\section*{Pseudo-spin tunnelling model: transition temperature and soft mode}

\subsection*{Question}

Each site $i$ of a Bravais lattice carries one proton or deuteron in a symmetric double well. A spin $1/2$ represents it: $S_i^z=+1/2$ and $S_i^z=-1/2$ denote the two wells. The Hamiltonian is
\begin{equation}
H=-W\sum_i S_i^x-\frac12\sum_{i,j}J_{ij}S_i^zS_j^z ,\qquad W>0 .
\label{H}
\end{equation}
\begin{enumerate}
\item[(a)] Find the mean-field free energy and the self-consistency condition.
\item[(b)] Find the transition temperature $T_c$ and the condition for order.
\item[(c)] Find the collective mode in the random-phase approximation, above and below $T_c$.
\item[(d)] Show how the uniform mode softens at $T_c$.
\item[(e)] Compare model versions of KH$_2$PO$_4$ and KD$_2$PO$_4$ that share the same $J_0$.
\end{enumerate}

\subsection*{Conventions and premises}

The spin operators are dimensionless, with $[S^x,S^y]=iS^z$ and its cyclic permutations. Operators on different sites commute. The term $-WS^x$ has eigenvalues $\mp W/2$, so $W$ is the full tunnelling splitting of an isolated site.

The double sum in \eqref{H} runs over ordered pairs, so each pair appears twice and the factor $1/2$ compensates for this. The couplings satisfy $J_{ii}=0$ and $J_{ij}=J_{ji}$, they depend on $\mathbf R_j-\mathbf R_i$ alone, and $\sum_j|J_{ij}|$ is finite. Define
\begin{equation}
J(\mathbf q)=\sum_jJ_{ij}\,e^{i\mathbf q\cdot(\mathbf R_j-\mathbf R_i)},\qquad J_0=J(\mathbf 0).
\label{Jq}
\end{equation}
The symmetry of $J_{ij}$ makes $J(\mathbf q)$ real. It is assumed that $J_0>0$ and $J(\mathbf q)\le J_0$ for every $\mathbf q$, and the order sought is uniform. The polarisation is taken as proportional to $Z=\langle S^z\rangle$.

Two approximations are made. In the statics, products of fluctuations on different sites are dropped. In the dynamics, averages of products on different sites are replaced by products of averages. Boltzmann's constant is $k$, and $T>0$ throughout.

\subsection*{Solution (a): mean-field free energy}

Write $S_i^z=s+(S_i^z-s)$ with a uniform number $s$. Dropping the product of two fluctuations gives
\begin{equation}
S_i^zS_j^z\;\to\; s\,S_i^z+s\,S_j^z-s^2 .
\end{equation}
Insert this in \eqref{H}. The two linear terms contribute equally, and $\sum_jJ_{ij}=J_0$. For $N$ sites,
\begin{equation}
H_{\rm MF}=\frac{N J_0s^2}{2}-\sum_i\left(W S_i^x+J_0s\,S_i^z\right).
\label{HMF}
\end{equation}
Each spin therefore sees a field, measured in energy, with components $(W,0,J_0s)$ and magnitude
\begin{equation}
B(s)=\sqrt{W^2+J_0^2s^2}.
\label{B}
\end{equation}
The spin component along this field has eigenvalues $\pm1/2$, so the site energies are $\mp B/2$. The site partition function is $e^{B/2kT}+e^{-B/2kT}=2\cosh(B/2kT)$. The free energy per site is
\begin{equation}
f(s)=\frac{J_0s^2}{2}-kT\ln\left[2\cosh\frac{B(s)}{2kT}\right].
\label{f}
\end{equation}
The Boltzmann weights of the two levels give an average spin $\frac12\tanh(B/2kT)$ along the field. In either level the components perpendicular to the field average to zero. Projection on the axes gives
\begin{equation}
\langle S^x\rangle=\frac{W}{2B}\tanh\frac{B}{2kT},\qquad
\langle S^y\rangle=0,\qquad
\langle S^z\rangle=\frac{J_0s}{2B}\tanh\frac{B}{2kT}.
\label{avg}
\end{equation}
From \eqref{B}, $dB/ds=J_0^2s/B$. Differentiating \eqref{f} then gives
\begin{equation}
f'(s)=J_0s\left[1-\frac{J_0}{2B}\tanh\frac{B}{2kT}\right]=J_0\left(s-\langle S^z\rangle\right).
\label{fp}
\end{equation}
A stationary point of $f$ is thus a self-consistent solution, $s=\langle S^z\rangle$. The equilibrium solution is the one with the lowest $f$.

\subsection*{Solution (b): transition temperature}

The sign of the bracket in \eqref{fp} decides where the minimum lies. For $0<B<J_0/2$ define
\begin{equation}
\Theta(B)=\frac{B}{2\,\mathrm{artanh}(2B/J_0)} .
\label{Theta}
\end{equation}
With $y=2B/J_0$ this is $\Theta=(J_0/4)\,y/\mathrm{artanh}\,y$, and direct integration gives
\begin{equation}
\frac{\mathrm{artanh}\,y}{y}=\int_0^1\frac{dp}{1-y^2p^2},\qquad 0<y<1 .
\label{int}
\end{equation}
For $p>0$ the integrand grows with $y$, so the left side grows strictly. It tends to 1 as $y\to0$ and diverges as $y\to1$. Hence $\Theta$ decreases continuously and strictly from $J_0/4$ to 0 as $B$ runs from 0 to $J_0/2$.

The bracket in \eqref{fp} is positive when $\tanh(B/2kT)<2B/J_0$. If $B\ge J_0/2$, this holds because the hyperbolic tangent is below 1. If $B<J_0/2$, taking the inverse hyperbolic tangent of both sides turns the condition into $kT>\Theta(B)$.

\textbf{Case $J_0\le2W$.} Since $B\ge W\ge J_0/2$, the bracket is positive for every $s$. The free energy has its minimum at $s=0$, and there is no order at any $T>0$.

\textbf{Case $J_0>2W$.} Define $T_c$ by $kT_c=\Theta(W)$, that is,
\begin{equation}
\boxed{\;\tanh\frac{W}{2kT_c}=\frac{2W}{J_0},\qquad
kT_c=\frac{W}{2\,\mathrm{artanh}(2W/J_0)}\;}
\label{Tc}
\end{equation}
If $T\ge T_c$, every $s\ne0$ has $B>W$. Either $B\ge J_0/2$, or $\Theta(B)<\Theta(W)\le kT$. The bracket is positive in both situations, so the minimum is at $s=0$.

If $T<T_c$, there is one value $B_0$ between $W$ and $J_0/2$ with $\Theta(B_0)=kT$. The bracket is negative for $W\le B<B_0$ and positive for $B>B_0$. The minima therefore lie at two opposite nonzero values of $s$. The positive one is
\begin{equation}
Z=\frac{\sqrt{B_0^2-W^2}}{J_0},\qquad \tanh\frac{B_0}{2kT}=\frac{2B_0}{J_0}.
\label{Z}
\end{equation}
Order at some temperature therefore requires $J_0>2W$, and this condition is also sufficient. As $T$ rises to $T_c$, $B_0$ falls continuously to $W$ and $Z$ falls continuously to zero.

Two limits follow. For $W\to0$ at fixed $J_0$, $kT_c\to J_0/4$. For $T\to0$ at fixed $W<J_0/2$, $B_0\to J_0/2$ and $Z\to\frac12\sqrt{1-4W^2/J_0^2}$. Since $\Theta$ decreases, a smaller $W$ at common $J_0$ gives a higher $T_c$.

\subsection*{Solution (c): equations of motion and mode energies}

The Heisenberg equation is $\hbar\,dA/dt=i[H,A]$. In the commutator with a spin at site $i$, the coupling term contributes twice, once for each order of the pair, and this cancels the factor $1/2$. The commutation relations give
\begin{align}
\hbar\dot S_i^x&=\sum_jJ_{ij}S_i^yS_j^z, \label{eomx}\\
\hbar\dot S_i^y&=W S_i^z-\sum_jJ_{ij}S_i^xS_j^z, \label{eomy}\\
\hbar\dot S_i^z&=-W S_i^y. \label{eomz}
\end{align}
Now take averages and factorise those of products on different sites. Let the equilibrium averages be $(X,0,Z)$, and let the small deviations at site $i$ be $(\xi_i,\eta_i,\zeta_i)$. To first order,
\begin{align}
\hbar\dot\xi_i&=J_0Z\,\eta_i,\\
\hbar\dot\eta_i&=W\zeta_i-J_0Z\,\xi_i-X\sum_jJ_{ij}\zeta_j,\\
\hbar\dot\zeta_i&=-W\eta_i .
\end{align}
The zeroth-order part of the second equation, $WZ-J_0XZ$, must vanish. Above $T_c$ it does so because $Z=0$. Below $T_c$, \eqref{avg} and \eqref{Z} give
\begin{equation}
X=\frac{W}{2B_0}\,\frac{2B_0}{J_0}=\frac{W}{J_0},
\label{X}
\end{equation}
which also makes it vanish.

Let all deviations vary as $e^{i(\mathbf q\cdot\mathbf R_i-\omega t)}$, with amplitudes $\xi,\eta,\zeta$. By \eqref{Jq}, the sum over $j$ becomes $J(\mathbf q)\zeta$. With $E=\hbar\omega$,
\begin{align}
-iE\,\xi&=J_0Z\,\eta, \label{l1}\\
-iE\,\eta&=\left[W-J(\mathbf q)X\right]\zeta-J_0Z\,\xi, \label{l2}\\
-iE\,\zeta&=-W\eta. \label{l3}
\end{align}
One root of this system is $E=0$, a static deviation. For $E\ne0$, \eqref{l1} and \eqref{l3} give $\xi=iJ_0Z\eta/E$ and $\zeta=-iW\eta/E$. Substitute both in \eqref{l2} and multiply by $iE$. Since $\eta=0$ would make all amplitudes vanish, $\eta$ may be divided out:
\begin{equation}
E^2=J_0^2Z^2+W\left[W-J(\mathbf q)X\right].
\label{general}
\end{equation}

\textbf{Above $T_c$.} Here $Z=0$ and $B=W$, so $X=\frac12\tanh(W/2kT)$ and
\begin{equation}
\boxed{\;(\hbar\omega_{\mathbf q})^2=W\left[W-\frac{J(\mathbf q)}{2}\tanh\frac{W}{2kT}\right]\;}
\label{above}
\end{equation}

\textbf{Below $T_c$.} Inserting \eqref{X} gives
\begin{equation}
(\hbar\omega_{\mathbf q})^2=J_0^2Z^2+W^2\left[1-\frac{J(\mathbf q)}{J_0}\right].
\label{below}
\end{equation}
At $\mathbf q=\mathbf 0$ the second term vanishes. On the branch $Z>0$,
\begin{equation}
\boxed{\;\hbar\omega_{\mathbf 0}=J_0Z=\sqrt{B_0^2-W^2}\;}
\label{below0}
\end{equation}

\subsection*{Solution (d): softening}

Because $J(\mathbf q)\le J_0$, no mode in \eqref{above} or \eqref{below} lies below the uniform one. Let $J_0>2W$. By \eqref{Tc}, the bracket in \eqref{above} at $\mathbf q=\mathbf0$ vanishes at $T_c$. It is positive for $T>T_c$, since $\tanh(W/2kT)$ decreases as $T$ rises. From below, \eqref{below0} vanishes because $Z\to0$. The uniform frequency thus reaches zero from both sides at the mean-field transition temperature.

The link with the static instability is explicit. Differentiating \eqref{fp} once more at $s=0$ gives
\begin{equation}
f''(0)=J_0\left[1-\frac{J_0}{2W}\tanh\frac{W}{2kT}\right].
\label{curv}
\end{equation}
Comparison with \eqref{above} shows that $(\hbar\omega_{\mathbf 0})^2=(W^2/J_0)\,f''(0)$ for $T\ge T_c$. The mode softens as the free energy loses its curvature at the unpolarised state.

For the behaviour just above $T_c$, differentiate \eqref{above} at $\mathbf q=\mathbf 0$ with respect to $T$:
\begin{equation}
\frac{d(\hbar\omega_{\mathbf 0})^2}{dT}=\frac{J_0W^2}{4kT^2}\left[1-\tanh^2\frac{W}{2kT}\right].
\end{equation}
At $T_c$ the hyperbolic tangent equals $2W/J_0$. To first order in $T-T_c$, with $T\ge T_c$,
\begin{equation}
(\hbar\omega_{\mathbf 0})^2=\frac{W^2\left(J_0^2-4W^2\right)}{4J_0\,kT_c^2}\,(T-T_c).
\label{slope}
\end{equation}
The coefficient is positive because $J_0>2W$. To leading order the frequency grows as $\sqrt{T-T_c}$.

\subsection*{Solution (e): KH$_2$PO$_4$ against KD$_2$PO$_4$}

The two crystals are represented by two model systems that differ in $W$ alone. The common coupling is assumed to be $J_0=80$ meV. The tunnelling splittings are assumed to be $W_{\rm H}=36$ meV for the KH$_2$PO$_4$ model and $W_{\rm D}=4$ meV for the KD$_2$PO$_4$ model. The results below belong to these models.

\textbf{Transition temperatures.} The ratios $2W/J_0$ are $0.900$ for the hydrogen model and $0.100$ for the deuterium model. Both are below 1, so both models order. Equation \eqref{Tc} gives
\begin{equation}
T_c^{\rm H}=142\ {\rm K},\qquad T_c^{\rm D}=231\ {\rm K},\qquad
\frac{T_c^{\rm D}}{T_c^{\rm H}}=1.63.
\end{equation}
The limit $W\to0$ at the same coupling is $J_0/4k=232$ K. The whole difference between the two transition temperatures comes from $W$, because $J_0$ is common.

\textbf{Uniform modes at one temperature.} Take $T=180$ K, which lies between the two transition temperatures. The hydrogen model is then unpolarised and the deuterium model is polarised.

For the hydrogen model, $\tanh(W_{\rm H}/2kT)=0.821$, and \eqref{above} gives
\begin{equation}
\hbar\omega_{\mathbf 0}^{\rm H}=\sqrt{W_{\rm H}\left[W_{\rm H}-\frac{J_0}{2}\tanh\frac{W_{\rm H}}{2kT}\right]}=10.7\ {\rm meV}.
\end{equation}

For the deuterium model, set $v=2B_0/J_0$. The second relation in \eqref{Z} becomes $v=\tanh(J_0v/4kT)$, whose positive root is $v=0.744$. Hence $B_0=29.8$ meV, and
\begin{equation}
Z^{\rm D}=\frac{\sqrt{B_0^2-W_{\rm D}^2}}{J_0}=0.369,\qquad
\hbar\omega_{\mathbf 0}^{\rm D}=J_0Z^{\rm D}=29.5\ {\rm meV}.
\end{equation}
At this temperature the uniform mode of the hydrogen model softens on cooling towards $T_c^{\rm H}$, and that of the deuterium model softens on heating towards $T_c^{\rm D}$.

The plot below shows the squared uniform mode energy $(\hbar\omega_{\mathbf 0})^2$ of both models against temperature, with $J_0=80$ meV, $W_{\rm H}=36$ meV and $W_{\rm D}=4$ meV held fixed. Each curve falls to zero at its own transition temperature and rises again beyond it. Above $T_c^{\rm D}$ the deuterium curve stays close to the axis, because \eqref{above} keeps it below $W_{\rm D}^2=16$ meV$^2$.

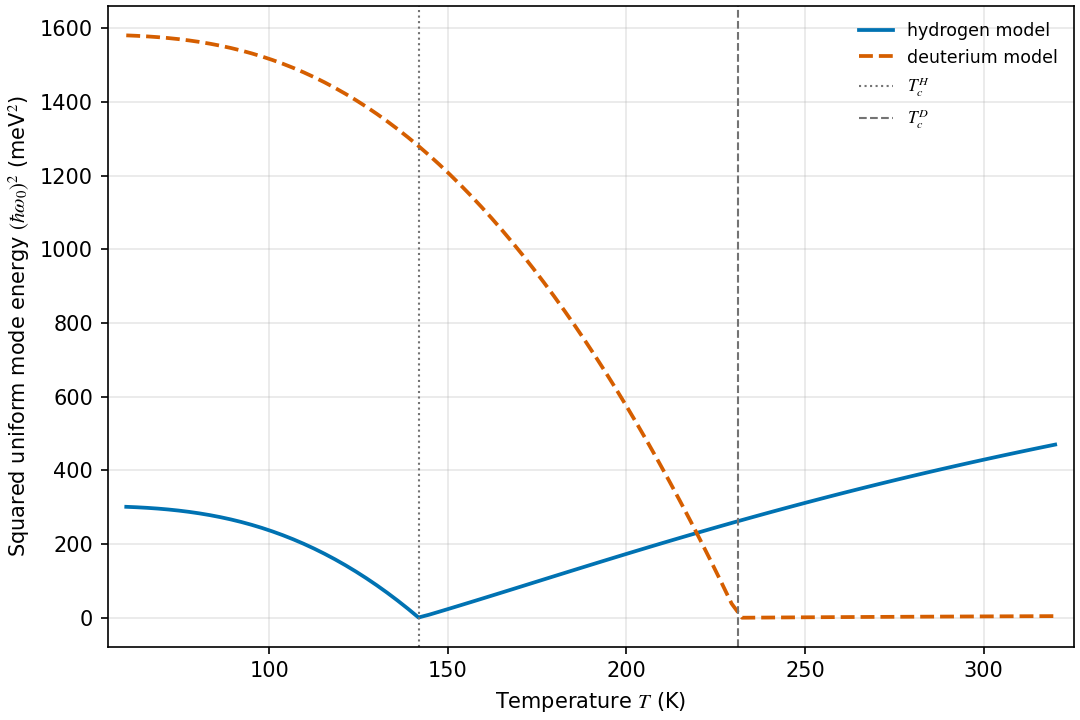

